CHARGING POTENTIAL OF A BURIED INSULATOR AT A TRENCH FLOOR: ION ENERGY LIMITS FROM FLOOR POTENTIALS

Statement

A long silicon trench of width w and depth d, etched under a high-frequency bias, ends on a buried insulator. Its aspect ratio is A = d/w. V is the steady potential of the floor centre relative to the conducting walls; the trench mouth is at wall potential. The premises are:

1. Singly charged positive ions enter vertically, with kinetic energies at the mouth spread uniformly from E₁ to E₂, where 0 ≤ E₁ < E₂.
2. Electrons enter isotropically. The walls absorb every electron that meets them.
3. The time-averaged ion and electron fluxes on an open surface are equal.
4. Fields deflect neither species. The floor potential slows the ions, and the potential on the centre line is highest at the floor.
5. The floor passes no current and emits no electrons.

Then, with e the elementary charge,

eV = E₂ − (E₂ − E₁)s,  s = 1/√(1 + 4A²).  (1)

Potentials Vᵢ from n trenches with at least two different aspect ratios therefore give both energy limits. Let s̄ and V̄ be the means of sᵢ and Vᵢ, and S = Σ(sᵢ − s̄)². The unweighted least-squares estimates are

D = (E₂ − E₁)/e = −Σ(sᵢ − s̄)Vᵢ/S,
E₂/e = V̄ + D s̄,
E₁/e = V̄ − D(1 − s̄).  (2)

For independent errors with standard deviations σ_V in each potential and rAᵢ in each aspect ratio, to first order,

σᵢ² = σ_V² + (4rD Aᵢ² sᵢ³)²,
σ²(E₂/e) = Σaᵢ²σᵢ²,  aᵢ = 1/n − s̄(sᵢ − s̄)/S,
σ²(E₁/e) = Σbᵢ²σᵢ²,  bᵢ = 1/n + (1 − s̄)(sᵢ − s̄)/S,
σ²(D) = Σ(aᵢ − bᵢ)²σᵢ².  (3)

Problem

Four trenches share the same plasma and bias. The following potentials are made up for this exercise and rounded to a tenth of a volt.

Trench   A   V (volts)
1   0.5   48.0
2   1.0   50.4
3   2.0   52.6
4   5.0   54.1

The standard errors are σ_V = 0.1 V and r = 2 %. Find E₁, E₂ and their uncertainties.

Answer

Equations (2) and (3), with the fitted D used in σᵢ, give

E₁ = 45.0 ± 0.2 eV,
E₂ = 55.0 ± 0.1 eV,
E₂ − E₁ = 10.1 ± 0.3 eV.

The intermediate values, with residuals equal to reading minus fit, are:

Trench   s   σᵢ (volts)   residual (volts)
1   0.707   0.12   0.08
2   0.447   0.12   -0.14
3   0.243   0.11   0
4   0.100   0.10   0.06

Each residual is smaller in magnitude than twice its σᵢ.

The plot below shows the four potentials, taken at the same plasma and bias, against s, together with the line fitted by (2). Extended beyond the readings, the line reaches E₂/e = 55.0 V at s = 0 and E₁/e = 45.0 V at s = 1. The extrapolation to E₁/e is the longer of the two.

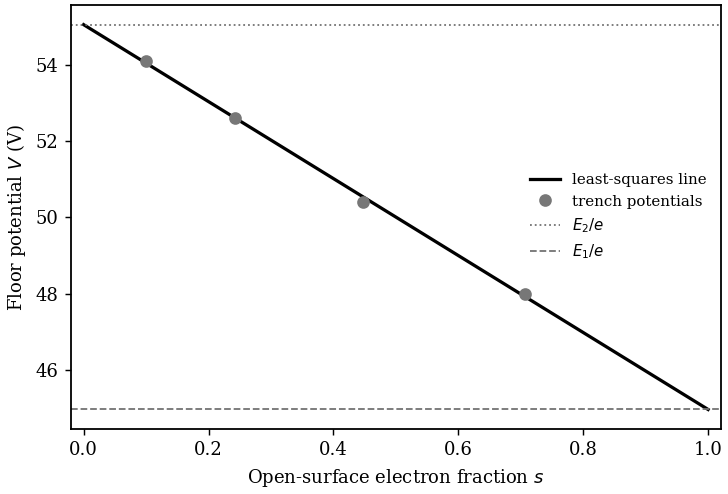

Proof of the charging relation

Describe an electron's arrival direction at the floor centre by its angle ψ from the trench's long axis and its angle φ from the vertical in the cross-section. The solid angle element is sin ψ dψ dφ, and the direction's vertical component is sin ψ cos φ. The mouth is visible for |φ| < φₘ, where tan φₘ = (w/2)/d = (1/2)/A. The flux is thus proportional to

∫₀^π sin²ψ dψ ∫₋φₘ^φₘ cos φ dφ = π sin φₘ.

An open surface has φₘ = π/2 and gives π. The floor centre therefore receives the fraction sin φₘ = 1/√(1 + 4A²) = s of the open-surface electron flux.

An ion reaches the floor if E > eV. For E₁ ≤ eV ≤ E₂ the arriving fraction is (E₂ − eV)/(E₂ − E₁). It is 1 below this interval and 0 above it. Zero net current requires this fraction to equal s. Since 0 < s < 1 for A > 0, the one solution lies inside the interval and is equation (1).

Proof of the estimates

Write U = E₂/e, so that the model is Vᵢ = U − Dsᵢ. Minimise Σ(Vᵢ − U + Dsᵢ)². The derivative with respect to U gives U = V̄ + Ds̄. Inserting this into the condition from D gives

Σsᵢ[(Vᵢ − V̄) + D(sᵢ − s̄)] = 0.

Because Σsᵢ(Vᵢ − V̄) = Σ(sᵢ − s̄)Vᵢ and Σsᵢ(sᵢ − s̄) = S, the formula for D follows. Then E₁/e = U − D.

Proof of the error formulas

Collecting the coefficients of Vᵢ in (2) gives U = ΣaᵢVᵢ and E₁/e = ΣbᵢVᵢ, hence D = Σ(aᵢ − bᵢ)Vᵢ.

Let error-free data obey the model, then change the readings by δVᵢ and the entered sᵢ by δsᵢ. To first order the residuals become

δVᵢ + Dδsᵢ − δU + sᵢδD.

An error δsᵢ thus acts on the fit as a potential error Dδsᵢ. Differentiating s gives δsᵢ = −4Aᵢsᵢ³δAᵢ. With standard deviation rAᵢ for δAᵢ, the independent contributions add in quadrature to σᵢ², and the linear coefficients carry σᵢ into (3).

In the fitted line, E₂/e is the value at s = 0 and E₁/e the value at s = 1. For equal σᵢ = σ, the identity Σ(sᵢ − s̄) = 0 reduces (3) to

σ²(E₂/e) = σ²[1/n + s̄²/S],
σ²(E₁/e) = σ²[1/n + (1 − s̄)²/S].

Under equal errors, a mean s̄ below 1/2 therefore leaves E₁ less certain than E₂. Here s̄ = 0.374, and the full formulas (3) give the same order.